Question: Why does a sheared metal film between impenetrable interfaces harden as 1/h²?

I have an Al layer of thickness h between two oxide films, and the stack is sheared parallel to the layer. In a strain-gradient model the metal is given a defect energy ½μL²(dg/dy)², where g is the plastic shear, and g is held at zero on both interfaces. This is supposed to give a hardening modulus 12μL²/h², although no work hardening was put in. Where does the 12 come from? How do I know that the whole thickness flows, with no elastic zones next to the oxide? Does the yield stress itself change with h, and what do the numbers look like?

Answer

The hardening is the stress needed to store defect energy. The interfaces force the plastic shear to vary across the layer, and that variation produces a back stress proportional to the mean plastic shear. The stress at first yield does not depend on h. Here is the derivation.

1. Premises

(a) Geometry. The layer occupies 0 ≤ y ≤ h and is unbounded in x and z. The displacement u(y,t) is along x, with u(0,t) = 0. A prime means ∂/∂y, a dot means ∂/∂t, and ⟨…⟩ is the average over the thickness. Strains are small, loading is quasistatic and isothermal, and there are no body forces.

(b) Strain. The engineering shear strain γ = u′ is the sum of an elastic part and a plastic part g(y,t). The elastic part is therefore γ − g.

(c) Stored energy. The free energy per unit volume is

ψ = ½μ(γ − g)² + ½μL²(g′)².

Here μ is the shear modulus and L is a material length. Both are uniform and independent of h. The shear stress is τ = ∂ψ/∂γ = μ(γ − g).

(d) Dissipation. Plastic flow works against a rate-independent resistance q with a constant yield stress τ₀ > 0:

q = +τ₀ where ġ > 0,
q = −τ₀ where ġ < 0,
|q| ≤ τ₀ where ġ = 0.

The dissipation per unit volume and time is then qġ = τ₀|ġ|.

(e) Interfaces. The layer is bonded to the oxide, and both faces are impenetrable to slip:

g(0,t) = g(h,t) = 0.

(f) Initial state and smoothness. The layer starts free of stress, with g = 0. The function g is twice differentiable in y, and continuous and piecewise differentiable in t.

To connect g′ with dislocations, take g to be slip along y on planes x = constant, so that dislocations glide toward the interfaces. Go around a small rectangle with sides Δx and Δy. The plastic displacement picked up along one side of length Δx is g(y)Δx, and along the opposite side it is −g(y + Δy)Δx. The net Burgers vector enclosed thus has magnitude |g′|ΔxΔy. The second term of ψ is an energy quadratic in the net Burgers vector per unit area.

2. The balance equations

Let T be the shear traction applied to the upper face. Apply the principle of virtual power per unit area of film: the work of T equals the change of stored energy plus the work done against q. For all variations with δu(0) = 0 and δg(0) = δg(h) = 0,

T δu(h) = ∫₀ʰ [τ(δu′ − δg) + μL²g′ δg′ + q δg] dy.

Integrate the terms containing δu′ and δg′ by parts. The boundary term μL²g′ δg vanishes on both faces by (e), which leaves

0 = [τ(h) − T] δu(h) + ∫₀ʰ [−τ′ δu + (q − τ − μL²g″) δg] dy.

The variations are independent and arbitrary, so each coefficient vanishes. The terms in δu give τ′ = 0 and τ(h) = T. The shear stress is therefore uniform and equal to the applied traction. The term in δg gives

q = τ + μL²g″.   (1)

Define the back stress τ_b = −μL²g″. Equation (1) and premise (d) then say that forward flow requires τ − τ_b = τ₀, and reverse flow requires τ − τ_b = −τ₀.

3. The plastic shear profile

Raise τ steadily from zero. While τ ≤ τ₀, the field g = 0 gives q = τ and satisfies all the premises, so this is an elastic solution.

For τ > τ₀, try a solution with ġ > 0 at every interior point. Then q = τ₀, and (1) becomes

g″ = −(τ − τ₀)/(μL²).

The right side does not depend on y, so two integrations give

g = −(τ − τ₀)y²/(2μL²) + Ay + B.

The condition g(0) = 0 gives B = 0. The condition g(h) = 0 gives A = (τ − τ₀)h/(2μL²). Hence

g(y) = (τ − τ₀) y(h − y)/(2μL²).   (2)

This parabola vanishes at τ = τ₀, so it joins the elastic solution continuously. Its rate is

ġ = (dτ/dt) y(h − y)/(2μL²),

which is positive throughout 0 < y < h while τ rises. The trial assumption is therefore satisfied.

4. Why there is no other solution

Suppose that g₁ and g₂ are two solutions for the same history τ(t), with resistances q₁ and q₂. Put w = g₁ − g₂. Subtracting their equations (1) gives

q₁ − q₂ = μL²w″.

By (d), q₁ġ₁ = τ₀|ġ₁| ≥ q₂ġ₁, because |q₂| ≤ τ₀. In the same way q₂ġ₂ ≥ q₁ġ₂. Adding the two inequalities gives (q₁ − q₂)ẇ ≥ 0 at every point. Integrate this across the layer, and integrate by parts using ẇ = 0 on the faces:

0 ≤ ∫₀ʰ μL²w″ẇ dy = −(d/dt) ∫₀ʰ ½μL²(w′)² dy.

The last integral is non-negative, starts at zero and cannot increase, so it stays zero. Thus w′ = 0, and w(0) = 0 then gives w = 0.

The solution is unique. The whole interior starts to flow at τ = τ₀, whatever the thickness, and no elastic zone of finite width remains next to the oxide.

5. The hardening modulus

Average (2) over the thickness. Since

∫₀ʰ y(h − y) dy = h³/2 − h³/3 = h³/6,

the mean plastic shear is

⟨g⟩ = (τ − τ₀)h²/(12μL²).   (3)

The 12 is the product of the 2 from integrating a constant curvature twice and the 6 from averaging the parabola. Solving (3) for the stress gives

τ = τ₀ + H⟨g⟩,   H = dτ/d⟨g⟩ = 12μL²/h².   (4)

This is the inverse-square law, valid under premises (a) to (f) for rising stress above τ₀. The onset of flow is independent of h. A flow stress read at a fixed nonzero plastic offset ⟨g⟩ exceeds τ₀ by an amount proportional to 1/h².

H is the slope against plastic shear. The total mean shear of the metal is Γ = u(h)/h, and averaging γ = τ/μ + g gives

Γ = τ/μ + ⟨g⟩.

Above yield, dΓ/dτ = 1/μ + 1/H, so the slope against total shear is

dτ/dΓ = μH/(μ + H) = μ/(1 + h²/(12L²)).   (5)

The stiffness of the oxide does not enter (4) or (5), because they relate the traction on the metal to the deformation of the metal itself.

6. Where the plastic work goes

Eliminating the stress between (2) and (3) gives

g = 6⟨g⟩ y(h − y)/h²,   g′ = 6⟨g⟩(h − 2y)/h².

The plastic shear peaks at mid-thickness, where it is (3/2)⟨g⟩. The net Burgers vector density vanishes there, has opposite signs in the two halves, and reaches its largest magnitude, 6⟨g⟩/h, at the interfaces.

Using ∫₀ʰ (h − 2y)² dy = h³/3, the mean defect energy per unit volume is

⟨½μL²(g′)²⟩ = ½μL² × (36⟨g⟩²/h⁴) × (h²/3) = ½H⟨g⟩².

The mean plastic work per unit volume follows from integrating (4):

∫ τ d⟨g⟩ = τ₀⟨g⟩ + ½H⟨g⟩².

The first term is the dissipation of premise (d), and the second equals the defect energy just found. All the work done against hardening is therefore stored. This also explains the exponent: at fixed ⟨g⟩ the gradient scales as 1/h, and the energy is quadratic in the gradient.

7. Unloading

The parabola has g″ = −12⟨g⟩/h², so the back stress is uniform and equal to H⟨g⟩. Equation (1) becomes

q = τ − H⟨g⟩.

Stop loading at a mean plastic shear gₘ and stress τₘ = τ₀ + Hgₘ, then lower τ. The profile stays frozen until q reaches −τ₀, which happens at

τ_rev = Hgₘ − τ₀ = τₘ − 2τ₀.   (6)

The elastic range keeps its width 2τ₀ while its centre moves to Hgₘ, so the hardening is kinematic. Below τ_rev, the steps of section 3 with q = −τ₀ give a parabola again, now with τ = −τ₀ + H⟨g⟩.

Reverse flow begins before the load is fully removed if τ_rev > 0, that is, if Hgₘ > τ₀. By (4) this means

h < h* = L√(12μgₘ/τ₀).   (7)

Such a layer retains a mean plastic shear τ₀/H at zero stress. A layer thicker than h* retains the full gₘ.

8. Numerical illustration: Al between oxide films

Model the Al layer as a crystal with its cube axes along x, y and z, so that the modulus for this shear is μ = C₄₄ = 28.34 GPa (compiled room-temperature value, listed by Blaschke). The single slip mode and the impenetrable oxide interfaces are assumptions of the model. Take also the assumed parameters τ₀ = 30 MPa and L = 50 nm. The results below belong to this model and are not measured properties of Al.

Shear a layer of thickness h = 500 nm to a mean plastic shear gₘ = 0.005. Equation (4) gives

H = 3.40 GPa,

and the slope against total shear, from (5), is 3.04 GPa. The back stress is Hgₘ = 17.0 MPa, so the applied stress is τₘ = 47.0 MPa. The total mean shear is Γ = 0.00666, and the plastic shear at mid-thickness is 0.0075. Of the plastic work, 0.150 MJ/m³ is dissipated and 0.0425 MJ/m³ is stored as defect energy.

Equation (7) gives h* = 376 nm. The layer is thicker than this, so it unloads elastically to zero stress. By (6), reverse flow starts at τ_rev = −13.0 MPa.

Halving the thickness to 250 nm leaves first yield at 30 MPa but multiplies H by four, to 13.6 GPa. The same mean plastic shear now requires 98.0 MPa. This layer is thinner than h*, so on unloading it starts to flow backward while the applied stress is still +38.0 MPa, and its mean plastic shear falls to 0.00221 at zero stress.

As the layer gets thinner, the stress τₘ needed to reach gₘ = 0.005 climbs above first yield by an amount proportional to 1/h², while first yield itself stays at τ₀ = 30 MPa; the curves are drawn for μ = 28.34 GPa and L = 50 nm. The stress τ_rev at which reverse flow starts runs 2τ₀ below τₘ and crosses zero at h* = 376 nm. Layers to the left of this crossing flow backward before the load is fully removed.

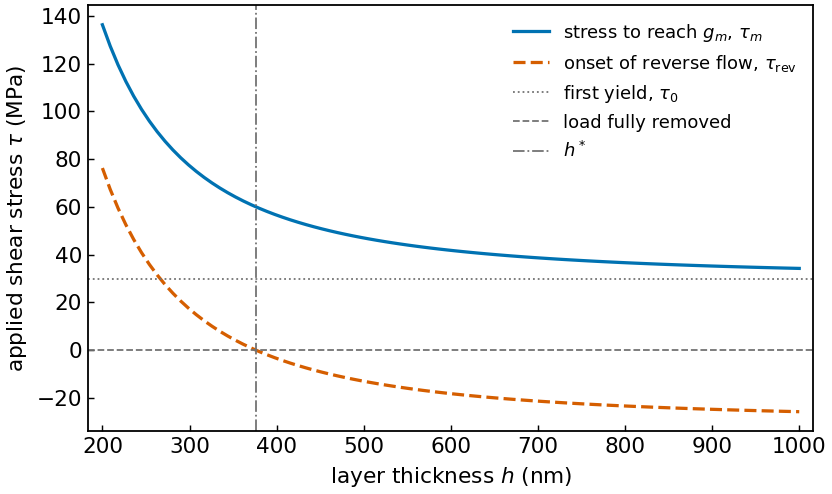

